# Crucible wall recession from oxygen dissolution

Silica in contact with a silicon melt dissolves as

$$\mathrm{SiO_2 \rightarrow Si + 2\,O}.$$

The following conventions hold throughout. $C$ is the number of oxygen atoms per volume of melt, with the value $C_m$ in the well-mixed bulk and $C_{sat}$ at the wall surface. $J$ is the number of oxygen atoms that enter the melt per wall area and time. $M$ and $\rho$ are the molar mass and density of silica, and $N_A$ is the Avogadro constant. The recession speed $v_w$ is positive when the surface retreats into the silica.

## Problem 1: From oxygen flux to wall speed

Dissolution releases oxygen at the flux $J$. Find $v_w$, and verify that the result conserves mass.

### Solution

One formula unit of silica has mass $M/N_A$ and therefore occupies the volume $M/(N_A\rho)$. It releases two oxygen atoms, so $J/2$ formula units dissolve per area and time. The volume removed per area and time is the recession speed:

$$v_w=\frac{J}{2}\,\frac{M}{N_A\rho}=\beta J,\qquad \beta=\frac{M}{2N_A\rho}.$$

The quantity $\beta$ is the volume of silica lost per oxygen atom released.

For the mass check, let $m_{Si}$ and $m_O$ be the atomic masses, so that $M/N_A=m_{Si}+2m_O$. The silica loses mass at the rate per area

$$\rho v_w=\frac{J}{2}(m_{Si}+2m_O)=\frac{J}{2}m_{Si}+J m_O .$$

The right-hand side is the mass of silicon and oxygen delivered to the melt.

## Problem 2: The flux through a film at a moving wall

A planar film of thickness $\delta$ separates the wall from the bulk melt. Oxygen crosses it by diffusion with diffusivity $D$ and by the flow that dissolution itself creates. The melt has uniform density $\rho_m$, and the film is steady in the frame of the receding surface. The concentration is $C_{sat}$ at $x=0$ and $C_m<C_{sat}$ at $x=\delta$. Find $v_w$ and its dilute limit, with $k_c=D/\delta$.

### Solution

In the frame of the surface, silica arrives at speed $v_w$ and melt leaves at speed $u$. Conservation of mass gives $\rho v_w=\rho_m u$. With Problem 1 this becomes

$$u=\Gamma J,\qquad \Gamma=\frac{M}{2N_A\rho_m}.$$

The total oxygen flux is the same at each $x$ in the film:

$$J=uC-D\frac{dC}{dx}.$$

Substituting $J=u/\Gamma$ and separating variables, for $\Gamma C_{sat}<1$,

$$\frac{\Gamma\,dC}{1-\Gamma C}=-\frac{u}{D}\,dx .$$

Integration across the film yields

$$u=k_c\ln\frac{1-\Gamma C_m}{1-\Gamma C_{sat}} .$$

Since $v_w=\rho_m u/\rho$, the wall speed is

$$v_w=\mathcal F\,\frac{k_c(C_{sat}-C_m)M}{2N_A\rho},\qquad
\mathcal F=\frac{1}{\Gamma(C_{sat}-C_m)}\ln\frac{1-\Gamma C_m}{1-\Gamma C_{sat}} .$$

The factor $\mathcal F$ is the mean of $1/(1-y)$ over the interval from $y=\Gamma C_m$ to $y=\Gamma C_{sat}$. The integrand increases with $y$, so

$$\frac{1}{1-\Gamma C_m}<\mathcal F<\frac{1}{1-\Gamma C_{sat}} .$$

Both bounds tend to 1 as $\Gamma C_{sat}\to0$. The dilute limit is therefore

$$\boxed{v_w=\frac{k_c(C_{sat}-C_m)M}{2N_A\rho}}$$

and the corresponding oxygen flux is $J=k_c(C_{sat}-C_m)$. The bounds also show that setting $\mathcal F=1$ omits a relative correction smaller than $\Gamma C_{sat}/(1-\Gamma C_{sat})$.

## Problem 3: A corner that shares its melt with the rest of the wall

The wall has two zones. Zone 1 is the side and base away from the corner, and zone 2 is the lower corner. Zone $i$ has area $A_i$, transfer coefficient $k_i$ (the local $k_c$) and saturation concentration $C_i$ (the local $C_{sat}$), with $C_2\ge C_1$. The free surface, of area $A_f$, removes oxygen at the flux $k_eC_m$. No crystal is present, and the dilute law holds in both zones.

Find the steady bulk concentration $C_\infty$ and the corner speed $v_2$. Then determine how $v_2$ responds when $k_2$ alone is multiplied by $f>1$.

### Solution

In the steady state, supply from the wall equals loss at the free surface:

$$k_1A_1(C_1-C_\infty)+k_2A_2(C_2-C_\infty)=k_eA_fC_\infty .$$

Hence

$$C_\infty=\frac{k_1A_1C_1+k_2A_2C_2}{\Lambda},\qquad
\Lambda=k_1A_1+k_2A_2+k_eA_f .$$

Subtracting this from $C_2$ and inserting the difference into the recession law gives

$$v_2=\beta k_2(C_2-C_\infty)
=\beta k_2\,\frac{k_eA_fC_2+k_1A_1(C_2-C_1)}{\Lambda}.$$

The numerator of the fraction is positive, so the corner recedes. For zone 1,

$$C_1-C_\infty=\frac{k_eA_fC_1-k_2A_2(C_2-C_1)}{\Lambda},$$

and this zone recedes if $k_eA_fC_1>k_2A_2(C_2-C_1)$.

Multiplying $k_2$ by $f$ replaces $\Lambda$ by $\Lambda+(f-1)k_2A_2$. The corner speed is then multiplied by

$$\frac{v_2(fk_2)}{v_2(k_2)}=f\,\frac{\Lambda}{\Lambda+(f-1)k_2A_2}.$$

This ratio lies between 1 and $f$. A raised coefficient speeds up the corner, but the added oxygen raises $C_\infty$ and reduces the driving difference. As $k_2\to\infty$, the speed approaches the finite limit

$$v_{2,\max}=\frac{\beta}{A_2}\left[k_eA_fC_2+k_1A_1(C_2-C_1)\right].$$

## Problem 4: Depth lost from a melt that starts without oxygen

The melt of Problem 3 has fixed volume $V$ and fixed areas, and $C_m=0$ at $t=0$. The films follow the bulk concentration quasi-steadily, and the oxygen stored in them is left out of the balance. Find $C_m(t)$ and the corner depth $d_2(t)$ lost since $t=0$.

### Solution

The oxygen balance of the bulk is

$$V\frac{dC_m}{dt}=k_1A_1C_1+k_2A_2C_2-\Lambda C_m
=\Lambda(C_\infty-C_m).$$

With the initial condition,

$$C_m(t)=C_\infty\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{V}{\Lambda}.$$

The instantaneous corner speed is $\beta k_2[C_2-C_m(t)]$. Integrating it from 0 to $t$ gives

$$d_2(t)=v_2t+d_0\left(1-e^{-t/\tau}\right),\qquad
d_0=\beta k_2C_\infty\tau,$$

where $v_2$ is the steady speed from Problem 3. The second term is the additional loss during start-up, when the melt holds less oxygen than in the steady state. It approaches $d_0$ at long times.

## Problem 5: The hot lower corner of a large crucible

A model crucible has inner radius 40 cm and contains melt to a height of 40 cm. Its base is flat. The corner zone comprises the lowest 5 cm of the side wall and the outermost 5 cm of the base. The melt starts without oxygen and is held for 2 × 10⁵ s with no crystal present.

The atomic masses are 28.085 amu for silicon and 15.999 amu for oxygen. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| silica density $\rho$ | 2.2 g/cm³ |
| melt density $\rho_m$ | 2.5 g/cm³ |
| oxygen diffusivity $D$ in both films | 5 × 10⁻⁴ cm²/s |
| film thickness, zone 1 | 1 mm |
| film thickness, corner | 0.4 mm |
| saturation concentration $C_1$ | 2.5 × 10¹⁸ cm⁻³ |
| saturation concentration $C_2$ at the hot corner | 3 × 10¹⁸ cm⁻³ |
| free-surface coefficient $k_e$ | 0.2 mm/s |

Find the steady recession speeds of both zones, the effect of the raised corner coefficient, and the corner depth lost during the hold.

### Solution

**Areas and coefficients.** For radius $R$, melt height $H$ and band width $w$,

$$A_2=2\pi Rw+\pi\left[R^2-(R-w)^2\right],\qquad
A_1=2\pi R(H-w)+\pi(R-w)^2,$$

$$A_f=\pi R^2,\qquad V=\pi R^2H .$$

These give $A_1=$ 1.26 m², $A_2=$ 0.243 m² and $A_f=$ 0.503 m². From $k_i=D/\delta_i$, the coefficients are $k_1=$ 0.0500 mm/s and $k_2=$ 0.125 mm/s. The corner coefficient is thus raised by the factor 2.50.

**Bulk oxygen.** Problem 3 gives $C_\infty=$ 1.28 × 10¹⁸ cm⁻³. This lies below both saturation concentrations, so both zones dissolve. The concentration approaches this value with the time constant $\tau=$ 1040 s.

**Recession speeds.** The molar mass is $M=$ 60.1 g/mol. The boxed law, applied to each zone, gives

- zone 1: $v_1=$ 1.38 nm/s;
- hot corner: $v_2=$ 4.86 nm/s.

The corner recedes faster by the factor 3.53. This ratio equals $k_2(C_2-C_\infty)/[k_1(C_1-C_\infty)]$, so it combines the larger transfer coefficient with the larger concentration difference.

**Effect of the raised coefficient.** Suppose that the corner kept its saturation concentration $C_2$ but had the coefficient $k_1$. Its steady speed would then be 2.15 nm/s. Raising the coefficient by the factor 2.50 multiplies this speed by 2.26, and the shortfall comes from the rise of $C_\infty$. The limiting speed for $k_2\to\infty$ is 31.0 nm/s.

Beyond $k_2=k_1$, the steady corner speed falls increasingly below the straight line that a fixed bulk concentration would give, and it bends towards its finite limit. The plot shows $v_2$ against $k_2$, with the areas and saturation concentrations of the model crucible, $k_1=$ 0.0500 mm/s and $k_e=$ 0.2 mm/s held fixed. At the model corner's own coefficient, the gap between the two curves is still small.

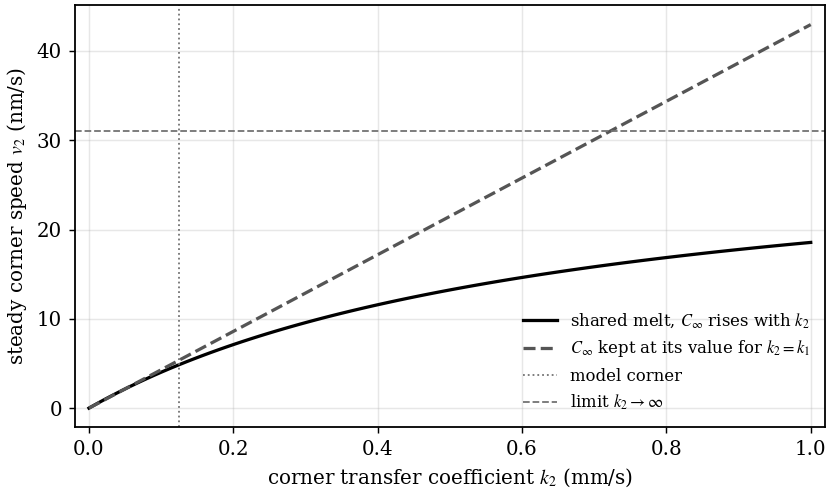

**Depth lost.** The start-up term has the long-time value $d_0=$ 3.77 µm. Problem 4 then gives the corner loss during the hold:

$$d_2=v_2t+d_0\left(1-e^{-t/\tau}\right),$$

which equals 0.976 mm.

**Check of the dilute law.** At the steady corner concentrations, the factor of Problem 2 exceeds 1 by 4.3 × 10⁻⁵. At these concentrations, the boxed law therefore understates the corner speed by this fraction of its own value.

These speeds and depths belong to the model with the assumed parameters in the table.